# The Landau–Yang theorem from two-photon helicity states

## 1. Premises

Two photons of equal energy that travel in opposite directions have zero total momentum. Rotations and inversion preserve this condition, so the states of the pair can be sorted by total angular momentum $J$ and parity. The sorting rests on four premises.

**Rotations.** Angular momenta are in units of $\hbar$. Rotations are active, $R(\alpha,\beta,\gamma)=R_z(\alpha)R_y(\beta)R_z(\gamma)$, and are represented by unitary operators $U(R)$. With Condon–Shortley phases the Wigner matrices are

$$D^J_{Mm}(R)=e^{-iM\alpha}\,d^J_{Mm}(\beta)\,e^{-im\gamma}.$$

**Photons.** A one-photon state $|\mathbf k,\mathbf e\rangle$ has wave vector $\mathbf k$ and is linear in its polarization vector $\mathbf e$, which is transverse: $\mathbf k\cdot\mathbf e=0$. Both are polar vectors, so a rotation and the inversion $P$ act as

$$U(R)|\mathbf k,\mathbf e\rangle=|R\mathbf k,R\mathbf e\rangle,\qquad P|\mathbf k,\mathbf e\rangle=-|{-\mathbf k},\mathbf e\rangle.$$

**The pair.** The wave vectors are $k\hat{\mathbf n}$ and $-k\hat{\mathbf n}$, with $k>0$ fixed and the direction $\hat{\mathbf n}$ free.

**Bose symmetry.** The exchange operator is defined by $X\,|a\rangle\otimes|b\rangle=|b\rangle\otimes|a\rangle$. Physical two-photon states have $X=+1$.

Rotations and inversion act alike on both factors, so they commute with $X$. They also commute with each other. We may therefore build states of definite $J$ in the unsymmetrized product space and then diagonalize $X$ and $P$ together.

## 2. Helicity states along the z axis

The circular polarization vectors are

$$\mathbf e_{\pm1}=\mp\frac{\hat{\mathbf x}\pm i\hat{\mathbf y}}{\sqrt2},\qquad R_z(\gamma)\,\mathbf e_\lambda=e^{-i\lambda\gamma}\,\mathbf e_\lambda .$$

A photon moving along either direction of the $z$ axis with polarization $\mathbf e_\lambda$ thus has $J_z=\lambda$. Helicity is the angular momentum along the photon's own direction of motion, and transversality restricts it to $\pm1$. A photon of helicity $\lambda$ has polarization $\mathbf e_\lambda$ if it moves along $+z$, and $\mathbf e_{-\lambda}$ if it moves along $-z$. We fix the phases by defining the reference states

$$|\lambda_1\lambda_2\rangle_z=|k\hat{\mathbf z},\mathbf e_{\lambda_1}\rangle\otimes|{-k\hat{\mathbf z}},\mathbf e_{-\lambda_2}\rangle. \tag{1}$$

> **Predict.** Which values of $J_z$ do these four states have? Does $\pm1$ occur?

A rotation about $z$ leaves both wave vectors fixed and multiplies the state by $e^{-i\mu\gamma}$, where

$$\mu=\lambda_1-\lambda_2 .$$

Equal helicities give $\mu=0$ and opposite helicities give $\mu=\pm2$. The value $\pm1$ does not occur, and $\mu$ is even in all four cases.

## 3. Projection onto definite J

Superpose rotated copies of a reference state, weighted with a Wigner function:

$$|JM;\lambda_1\lambda_2\rangle=N_J\int dR\;D^{J*}_{M\mu}(R)\,U(R)\,|\lambda_1\lambda_2\rangle_z . \tag{2}$$

Here $N_J=\sqrt{(2J+1)/4\pi}$, and $dR=\sin\beta\,d\alpha\,d\beta\,d\gamma/2\pi$ is the invariant measure of the rotation group, with $\alpha$ and $\gamma$ running from $0$ to $2\pi$ and $\beta$ from $0$ to $\pi$.

To check the transformation law, apply $U(R_0)$ and substitute $R'=R_0R$. The group property and unitarity give

$$D^{J*}_{M\mu}(R_0^{-1}R')=\sum_{M'}D^J_{M'M}(R_0)\,D^{J*}_{M'\mu}(R'),$$

and hence

$$U(R_0)|JM;\lambda_1\lambda_2\rangle=\sum_{M'}D^J_{M'M}(R_0)\,|JM';\lambda_1\lambda_2\rangle .$$

The $2J+1$ states (2) therefore form a multiplet of angular momentum $J$.

> **Predict.** Why must the second index of the Wigner function be $\mu$? What does this imply for $J=1$?

With a general second index $m$, the integrand depends on $\gamma$ through $e^{i(m-\mu)\gamma}$, whose integral vanishes unless $m=\mu$. Since $|m|\le J$, a multiplet requires

$$J\ge|\mu| . \tag{3}$$

Opposite helicities thus contribute nothing to $J=0$ or $J=1$.

For $m=\mu$ the $\gamma$ integral cancels the $2\pi$ in the measure. What remains is an integral over the direction $\hat{\mathbf n}$, with polar angle $\beta$ and azimuth $\alpha$. By the Peter–Weyl theorem, the functions $N_JD^{J*}_{M\mu}(\alpha,\beta,0)$ with fixed $\mu$ and integer $J\ge|\mu|$ are orthonormal and complete on the sphere. With the plane-wave pairs normalized to a delta function in $\hat{\mathbf n}$, the states (2) are consequently an orthonormal basis of the product space.

Before Bose symmetry is imposed, there are two multiplets for each of $J=0$ and $J=1$, and four for each $J\ge2$.

## 4. Exchange

Exchanging the photons puts the first factor along $-z$ and the second along $+z$. The half turn $Y=R_y(\pi)$ does the same to the wave vectors. It reverses $\hat{\mathbf x}$ and $\hat{\mathbf z}$ and keeps $\hat{\mathbf y}$, so that

$$Y\mathbf e_\lambda=\mathbf e_{-\lambda},\qquad Y^{-1}=Y .$$

> **Predict.** Write $X|\lambda_1\lambda_2\rangle_z$ as $U(Y)$ acting on a reference state. Which one is it, and is there a sign?

From (1),

$$X|\lambda_1\lambda_2\rangle_z=|{-k\hat{\mathbf z}},\mathbf e_{-\lambda_2}\rangle\otimes|k\hat{\mathbf z},\mathbf e_{\lambda_1}\rangle=U(Y)|\lambda_2\lambda_1\rangle_z . \tag{4}$$

The helicity labels are swapped and no sign appears.

To carry the half turn through the projection, use the Wigner matrix at $\beta=\pi$,

$$d^J_{m\mu}(\pi)=(-1)^{J-\mu}\,\delta_{m,-\mu}.$$

Because $\mu$ is even, it gives

$$D^J_{M\mu}(R'Y)=\sum_mD^J_{Mm}(R')\,d^J_{m\mu}(\pi)=(-1)^J D^J_{M,-\mu}(R').$$

The substitution $R'=RY$ leaves the measure unchanged and has the inverse $R=R'Y$. Therefore

$$\int dR\;D^{J*}_{M\mu}(R)\,U(R)\,U(Y)=(-1)^J\int dR'\;D^{J*}_{M,-\mu}(R')\,U(R'). \tag{5}$$

Now apply $X$ to (2), move it past $U(R)$, and use (4) and (5). The index $-\mu=\lambda_2-\lambda_1$ is the one that belongs to the swapped helicities, so

$$X|JM;\lambda_1\lambda_2\rangle=(-1)^J\,|JM;\lambda_2\lambda_1\rangle . \tag{6}$$

> **Predict.** Combine (3) and (6). Can two photons have $J=1$?

By (3), a $J=1$ state has equal helicities. By (6), each such state has $X=-1$. The symmetrizer $(1+X)/2$ therefore annihilates the whole $J=1$ subspace.

## 5. Parity

> **Predict.** Inversion reverses momentum and preserves angular momentum. What does it do to the helicity labels?

It reverses both. The two one-photon minus signs cancel, and (1) gives

$$P|\lambda_1\lambda_2\rangle_z=|{-k\hat{\mathbf z}},\mathbf e_{\lambda_1}\rangle\otimes|k\hat{\mathbf z},\mathbf e_{-\lambda_2}\rangle=U(Y)|{-\lambda_1},-\lambda_2\rangle_z .$$

The reversed helicities again belong to the index $-\mu$, so (5) applies unchanged:

$$P|JM;\lambda_1\lambda_2\rangle=(-1)^J\,|JM;-\lambda_1,-\lambda_2\rangle . \tag{7}$$

## 6. Counting the states

Suppress the labels $J$ and $M$, and form combinations with the same and with opposite helicities:

$$S_\pm=\frac{|{++}\rangle\pm|{--}\rangle}{\sqrt2},\qquad O_\pm=\frac{|{+-}\rangle\pm|{-+}\rangle}{\sqrt2}.$$

Swapping the labels leaves $S_\pm$ unchanged and multiplies $O_\pm$ by $\pm1$. Reversing the labels multiplies both $S_\pm$ and $O_\pm$ by $\pm1$. Equations (3), (6) and (7) then give these eigenvalues:

| Multiplet | Exists for | $X$ | $P$ |
|---|---|---|---|
| $S_+$ | $J\ge0$ | $(-1)^J$ | $(-1)^J$ |
| $S_-$ | $J\ge0$ | $(-1)^J$ | $-(-1)^J$ |
| $O_+$ | $J\ge2$ | $(-1)^J$ | $(-1)^J$ |
| $O_-$ | $J\ge2$ | $-(-1)^J$ | $-(-1)^J$ |

> **Predict.** Keep the rows with $X=+1$. How many multiplets of each parity remain for $J=0,1,2,3$?

For even $J$ the survivors are $S_+$, $S_-$ and, from $J=2$ on, $O_+$. For odd $J$ the single candidate is $O_-$, which has even parity and requires $J\ge3$.

| $J$ | Even parity | Odd parity |
|---|---|---|
| $0$ | one, $S_+$ | one, $S_-$ |
| $1$ | none | none |
| $2,4,6,\dots$ | two, $S_+$ and $O_+$ | one, $S_-$ |
| $3,5,7,\dots$ | one, $O_-$ | none |

This is the **Landau–Yang theorem**: two photons of zero total momentum have no state with $J=1$, and no odd-parity state with odd $J$.

## 7. The selection rule

Take an isolated atom at rest, free of external fields, with total angular momentum zero, nuclear spin included. Let it absorb two counter-propagating photons of equal energy. Momentum conservation leaves the excited atom at rest, so the final angular momentum is that of its internal state.

> **Predict.** Can the atom reach a $J=1$ level through some combination of higher multipoles?

It cannot. The transition operator of an isolated system commutes with rotations, so it connects states of equal total angular momentum. The initial atom contributes none, and a final $J=1$ therefore requires a $J=1$ component in the photon pair. By completeness, a Bose pair of any polarization is a superposition of the multiplets in the last table, all of which have $J\ne1$.

The amplitude for $J=0\to J=1$ thus vanishes, whatever the parities of the two levels. The argument used no multipole expansion. Its conditions are rotational invariance, Bose symmetry, and equal and opposite photon momenta in the rest frame of the atom.

## 8. The cancellation in a model atom

Consider a model with an even ground level $g$ of $J=0$, one odd intermediate level $u$ of $J=1$, and an even final level $f$ of $J=1$. Their energies are $0$, $\hbar\omega_u$ and $\hbar\omega_f$. The model uses electric-dipole coupling in second-order perturbation theory, without recoil or level widths.

Label the sublevels of $u$ and $f$ by Cartesian indices. By the Wigner–Eckart theorem, the matrix elements of the dipole operator $\mathbf p$ are constants times invariant tensors:

$$\langle u,i|p_j|g\rangle=p_1\delta_{ij},\qquad\langle f,l|p_j|u,i\rangle=p_2\,\epsilon_{lji}.$$

Absorbing photon $a$ and then photon $b$ gives the numerator

$$\sum_i\langle f,l|\mathbf p\cdot\mathbf e_b|u,i\rangle\langle u,i|\mathbf p\cdot\mathbf e_a|g\rangle=p_1p_2\,(\mathbf e_b\times\mathbf e_a)_l ,$$

with an energy denominator proportional to $\omega_u-\omega_a$. Adding the reverse order gives the vector of amplitudes to the three final sublevels,

$$\mathbf A_s=C\left[\frac{\mathbf e_b\times\mathbf e_a}{\omega_u-\omega_a}+s\,\frac{\mathbf e_a\times\mathbf e_b}{\omega_u-\omega_b}\right],$$

where $C$ collects the factors common to both orders. Bose annihilation operators commute, so photons have $s=+1$. To define a test of the statistics, we model a hypothetical exchange-antisymmetric pair by $s=-1$ with the same $C$.

On resonance, write $\omega_{a,b}=\omega_f/2\pm\eta$ and $\Delta=\omega_u-\omega_f/2$, with $|\eta|<|\Delta|$. The denominators become $\Delta-\eta$ and $\Delta+\eta$.

> **Predict.** Which sign of $s$ gives a vanishing amplitude at $\eta=0$?

The cross product is antisymmetric, so the bracket equals $\mathbf e_b\times\mathbf e_a$ times $1/(\Delta-\eta)-s/(\Delta+\eta)$. Over a common denominator,

$$\mathbf A_+=C\,\frac{2\eta}{\Delta^2-\eta^2}\,\mathbf e_b\times\mathbf e_a,\qquad\mathbf A_-=C\,\frac{2\Delta}{\Delta^2-\eta^2}\,\mathbf e_b\times\mathbf e_a . \tag{8}$$

The Bose amplitude vanishes at equal frequencies, as the theorem requires, while the antisymmetric amplitude survives.

For the reference states (1), the polarization factor is

$$\mathbf e_{-\lambda_2}\times\mathbf e_{\lambda_1}=-i\lambda_1\,\delta_{\lambda_1\lambda_2}\,\hat{\mathbf z}.$$

It has opposite signs for $++$ and $--$, so at $\eta=0$ the amplitude $\mathbf A_-$ selects $S_-$. At $J=1$ this multiplet has $X=-1$ and $P=+1$, the parity needed between two even levels.

For polarizations with a nonzero cross product, (8) gives the ratio of rates

$$\frac{|\mathbf A_+|^2}{|\mathbf A_-|^2}=\frac{\eta^2}{\Delta^2}. \tag{9}$$

## 9. Numerical illustration: a Bose-statistics test in barium

In the transition $6s^2\;{}^1S_0\to5d6d\;(J=1)$ of Ba, both configurations have an even sum of orbital quantum numbers and hence even parity. Represent the transition by the model of Section 8 with zero nuclear spin. Assume a wavenumber $\omega_f/2\pi c$ of 36000 cm⁻¹ for the final level and a wavenumber $\omega_u/2\pi c$ of 18100 cm⁻¹ for the intermediate level. The results below belong to this model and are not measured properties of barium.

Two counter-propagating beams have the same laboratory frequency $\omega_L$ and equal helicities. The atom moves along the beam axis, toward the source of photon $a$, at a speed $v$ of 10 m/s. Suppose that a fraction $\nu$ of the pairs is antisymmetric and mixed incoherently with the rest. The excitation rate is then proportional to

$$(1-\nu)\,|\mathbf A_+|^2+\nu\,|\mathbf A_-|^2 .$$

> **Predict.** Does the moving atom remain unexcited if $\nu=0$?

It does not, because the photon energies differ in its rest frame. The Doppler formula gives

$$\omega_{a,b}=\omega_L\,\frac{1\pm v/c}{\sqrt{1-v^2/c^2}},\qquad\frac{\omega_a-\omega_b}{\omega_a+\omega_b}=\frac vc .$$

On resonance $\omega_a+\omega_b=\omega_f$, so $\eta=(v/c)\,\omega_f/2$.

The mean photon frequency $\omega_f/2$ corresponds to a wavelength of 556 nm. The detuning $\Delta/2\pi$ is 3.00 THz and the Doppler shift $\eta/2\pi$ is 18 MHz, so the condition $|\eta|<|\Delta|$ is met. By (9), a Bose pair excites the moving atom at 3.60 × 10⁻¹¹ times the rate of an antisymmetric pair.

The two contributions to the rate are equal when $(1-\nu)\eta^2=\nu\Delta^2$, that is, at

$$\nu_*=\frac{\eta^2}{\eta^2+\Delta^2}.$$

For the moving model atom $\nu_*$ is 3.60 × 10⁻¹¹, and antisymmetric pairs supply the larger part of the rate if $\nu>\nu_*$. For an atom at rest $\eta=0$, the Bose contribution vanishes, and the excitation rate is proportional to $\nu$.

Pure Bose light is compared in the figure with light containing three different fractions $\nu$ of antisymmetric pairs. Each curve is the resonant excitation rate in units of $|\mathbf A_-|^2$, namely $(1-\nu)\eta^2/\Delta^2+\nu$, against the speed of the atom, with $\Delta/2\pi$ fixed at 3.00 THz. The Bose rate falls as $v^2$ when the atom slows down, whereas each mixture leaves the Bose curve near the speed at which $\nu_*=\nu$ and levels off at $\nu$, so a smaller fraction shows only with a slower atom.

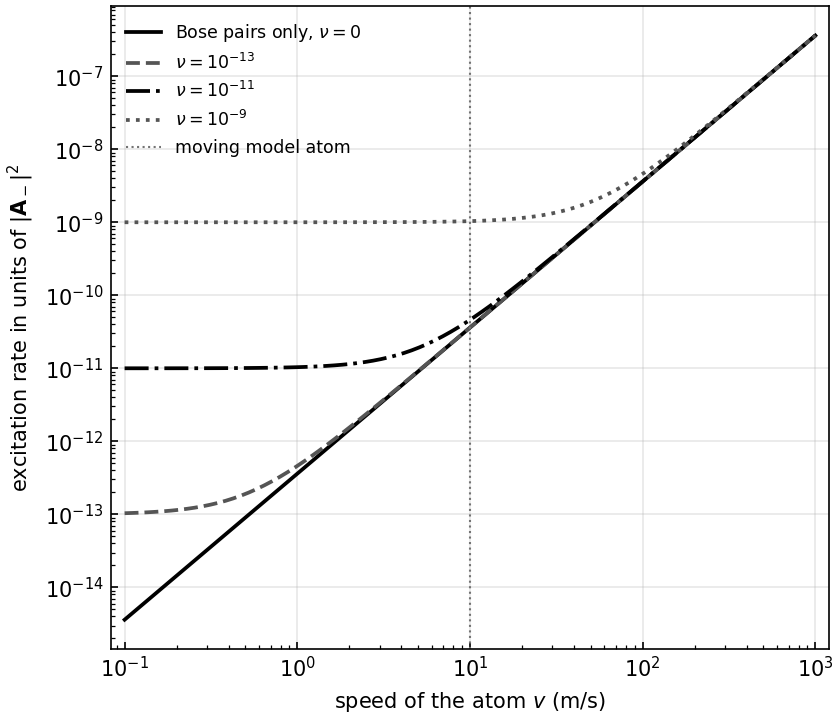

